Dear colleague,

Your lateral test cavity has height H = 500 nm, length L = 100 µm and one open edge. The question is how the number of wall collisions per molecule, and the precursor uptake that follows from it, respond when we change one thing at a time. I first derive a sum rule valid for any shape. For each change I then reason out the effect before calculating it.

Premises

Molecules fly in straight lines and do not meet one another. At each wall collision a molecule reacts with probability s, the same everywhere, as on a uniform fresh surface at the start of a pulse. Otherwise it leaves the same point with a cosine distribution, whatever its direction of arrival. The walls have finite area Aw, and the opening is flat, with area A₀.

Outside is a Maxwellian gas at pressure p and temperature T. Its molecules, of mass m, enter uniformly over the opening, with a cosine distribution and flux Φ = p/√(2πm kB T). A molecule that crosses the opening outwards is gone, and a non-reacting molecule starting from any wall point eventually does so with probability one. I take your cavity as unbounded along its open edge, count its areas per unit width, and include the end wall in Aw.

The sum rule

Walls and opening together form a closed boundary. A molecule leaving the boundary point r with a cosine distribution next meets the element dA′ at r′ with probability k dA′, where

k(r, r′) = cos θ cos θ′/(πρ²)

if the two points see each other, and k = 0 otherwise. Here ρ is their distance, and θ and θ′ are the angles between the connecting line and the two inward normals. For a function f on the walls, write Kf for the integral of k(r, r′)f(r′) over the walls. Let e(r) be the integral of k over the opening, which is the probability of direct escape from r. Every flight ends on a wall or in the opening, so K applied to the constant function 1 obeys

K1 + e = 1.   (1)

Because k is symmetric in r and r′, Φe(r) is also the flux that reaches r straight from the opening. The total arrival flux Φg(r) adds the re-emitted molecules:

g = e + (1 − s)Kg.   (2)

For s = 0 the first n collisions contribute e + Ke + … + Kⁿ⁻¹e to g, and by (1) this sum telescopes to 1 − Kⁿ1. The term Kⁿ1 is the probability that a molecule leaving r makes at least n further collisions, and it tends to zero as n grows. Hence g = 1: every wall element, however deep, receives the outside flux.

Collisions therefore occur at the rate ΦAw, while molecules enter at the rate ΦA₀. The number N of wall collisions that a non-reacting molecule makes before escape has the mean

⟨N⟩ = Aw/A₀.   (3)

Now allow reaction, keeping N for the non-reacting count. The effective sticking S of the opening is the probability that an entering molecule reacts, and the uptake rate is R = ΦA₀S. With η the wall average of g,

S = s⟨N⟩η,   R = ΦsAwη.   (4)

To bound η, draw a path as if there were no reaction, and then let each collision on it react independently. This gives S = 1 − ⟨(1 − s)ᴺ⟩. By the Bonferroni inequalities, 1 − (1 − s)ᴺ lies between sN − s²N(N − 1)/2 and sN. Averaging and dividing by s⟨N⟩ gives

1 − sM ≤ η ≤ 1,   M = ⟨N(N − 1)⟩/(2⟨N⟩).   (5)

For finite M the lower bound is also the expansion of η to first order in s. Thus S tends to sAw/A₀ when sM ≪ 1.

Your cavity has Aw = 2L + H and A₀ = H. With the aspect ratio a = L/H = 200, the reference value is ⟨N⟩ = 2a + 1 = 401. Each change below starts from this cavity. In changes 1 to 7 I take the limit of small s, where S = s⟨N⟩, so that S changes by the same factor as ⟨N⟩.

Change 1: double the length

The same number of molecules enters, and they must supply the same flux to nearly twice the wall area. Both the count and the uptake should nearly double.

Equation (3) gives ⟨N⟩ = 4a + 1 = 801. The count, S and R all rise by 99.8%.

Change 2: halve the height

The walls keep nearly all their area, but half as many molecules enter. On average they must make about twice as many collisions to maintain g = 1. The uptake should fall slightly, because the end wall shrinks.

We find ⟨N⟩ = (2L + H/2)/(H/2) = 801, as in change 1. The uptake, however, is multiplied by (2L + H/2)/(2L + H), a fall of 0.125%. Changes 1 and 2 thus have the same effect on S and different effects on R.

Change 3: narrow the mouth

Cover part of the opening with a lip of zero thickness, leaving a slit of height w = 100 nm. One fifth as many molecules enter, so on average they should make about five times as many collisions. The uptake should rise slightly, since the inner face of the lip is new wall.

Now Aw = 2L + 2H − w and A₀ = w. The count becomes 2009, which is 5.01 times the reference value, and R rises by 0.200%.

Change 4: open the far end to vacuum

A second exit shortens the paths, so the count must fall. To find by how much, imagine both ends exposed to the gas. The derivation of (3) holds for an opening made of two flat parts, and the doubled opening should about halve the count.

With Aw = 2L and A₀ = 2H we have ⟨N⟩ = a = 200. By mirror symmetry this mean is the same for molecules entering at either end. Since molecules do not interact, it stays the same when the far end faces vacuum. The entry rate is then the original ΦH, so the count, S and R all fall by 50.1%.

Change 5: taper the cavity to a wedge

Let the ceiling slope down from the unchanged mouth to meet the floor at the far end. The volume halves, but volume does not appear in (3). We lose the end wall and gain a much smaller area from the slope, so the count should fall by about one collision.

With Aw = L + √(L² + H²), the count is 400.0. The count, S and R fall by 0.249%.

Change 6: groove the floor

Fill the floor with adjoining symmetric V grooves, parallel to the open edge, of depth d = 100 nm and pitch P = 200 nm. The flanks shade one another, but k already contains the visibility condition, so g = 1 on them too. The floor is about half the wall area and grows by a factor √2, so the count should rise by about a fifth.

The wall area is L√(1 + (2d/P)²) + L + H, which gives ⟨N⟩ = 484. The count, S and R rise by 20.7%. Scaling d and P together leaves this result unchanged.

Change 7: heat the gas

Raise T from 400 K to 500 K, holding p and s fixed. The kernel k contains no speed, so neither the count nor S can respond. The outside density falls as 1/T while the mean speed rises as √T, so the uptake should fall.

The count stays at 401. The uptake follows Φ, which is proportional to 1/√T, and falls by 10.6%.

Change 8: raise the sticking probability

A larger s raises S, but less than in proportion, because a molecule that reacts loses the rest of its path. By (5) the scale of this loss is set by M. A path with N collisions contains N(N − 1)/2 pairs of collisions, so M is the mean number of collisions that follow one picked at random from all collisions.

Since g = 1 for non-reacting molecules, that collision is uniformly distributed over the walls and typically lies a distance of order L from the mouth. A random walk with steps of length H needs of order a² steps to cover L, whereas ⟨N⟩ grows as 2a. We should therefore expect M to exceed ⟨N⟩ many times, and S to lag behind s⟨N⟩ while s⟨N⟩ is still small.

For the calculation, define u = [1 − (1 − s)g]/s for 0 < s < 1, with wall average ū. Equations (1), (2) and (5) give

u = 1 + (1 − s)Ku,   η = (1 − sū)/(1 − s),   M = ū(s → 0) − 1.   (6)

Using (1) and the symmetry of k, introduce the non-negative quadratic forms

Q[f] = ∫f(f − Kf) dA = ½∬k [f(r) − f(r′)]² dA dA′ + ∫e f² dA,

D[f] = s∫f² dA + (1 − s)Q[f].

The equation for u implies 2∫f dA − D[f] = Awū − D[f − u]. Every trial function f therefore gives a lower bound,

Awū ≥ 2∫f dA − D[f],   (7)

and through (6) a lower bound on M and an upper bound on η.

Measure lengths in units of H, with x running from 0 at the mouth to a at the end wall. Integrating k along the open edge gives the probability density for a step z between floor and ceiling,

κ(z) = 1/[2(1 + z²)√(1 + z²)].

A molecule leaving the floor or ceiling at distance z from an end reaches that end directly with probability E(z) = ½[1 − z/√(1 + z²)], the integral of κ from z to infinity. By (1) and symmetry, the end wall has the direct escape probability F = 1 − 2∫E(x) dx = √(1 + a²) − a. Here and below, integrals over x and x′ run from 0 to a.

Take the same f(x) on floor and ceiling, and the constant f(a) on the end wall. Then

Q[f] = ∬κ(x − x′)[f(x) − f(x′)]² dx dx′ + 2∫E(a − x)[f(x) − f(a)]² dx + 2∫E(x)f(x)² dx + F f(a)².

I choose the cubic f = c₀ + c₁t + c₂t² + c₃t³, with t = 1 − x/a. In these coefficients Q becomes a 4 × 4 matrix, found by quadrature. The form ∫f² dA has the matrix Bᵢⱼ = 2a/(i + j + 1) + δᵢ₀δⱼ₀, with δ the Kronecker delta, and ∫f dA has the coefficient vector bᵢ = Bᵢ₀. Maximising the right side of (7) gives

ū ≥ b·[sB + (1 − s)Q]⁻¹b/(2a + 1).   (8)

At s = 0 this yields M ≥ 5350, which is 13.3 times ⟨N⟩. For three assumed model values of s it yields:

s = 1 × 10⁻⁶:   s⟨N⟩ = 4.01 × 10⁻⁴,   η ≤ 0.995,   S ≤ 3.99 × 10⁻⁴

s = 1 × 10⁻⁵:   s⟨N⟩ = 0.00401,   η ≤ 0.950,   S ≤ 0.00381

s = 1 × 10⁻⁴:   s⟨N⟩ = 0.0401,   η ≤ 0.669,   S ≤ 0.0268

Dropping the cubic term moves these bounds, and that on M, by less than 1%. With the cubic trial values, the first tenfold rise in s multiplies S by 9.55 and the second by 7.04.

In the last case s⟨N⟩ is far below one, yet S falls short of it by at least 33%. A small value of sAw/A₀ is therefore not sufficient for the proportional law. The condition is s ≪ 1/M, and for your cavity 1/M is at most 1.9 × 10⁻⁴.

This also alters the response to changes 1 and 2. Both double a, so at s = 1 × 10⁻⁴ both lead to the same trial value from (8), S = 0.032. Comparing trial values, doubling the length now raises the uptake by 21%, against 99.8% in the limit of small s. Halving the height also halves the entry rate, and so lowers the uptake by 40%, against 0.125% in that limit.

The plot below shows how your original cavity, with a = 200, leaves the limit of small s: the curve is the upper bound on η from (6) and (8) with the cubic term dropped, and the points are the three cubic values listed above. The bound has already fallen well below the proportional law, η = 1, at the vertical line s = 1.9 × 10⁻⁴, where s⟨N⟩ is only 0.075.

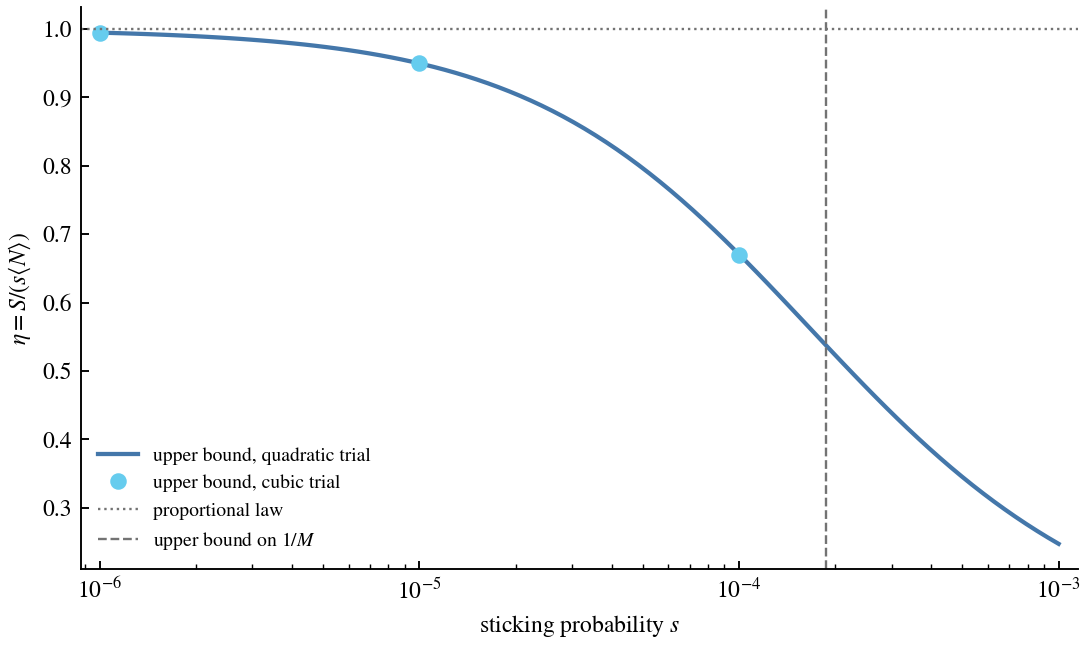

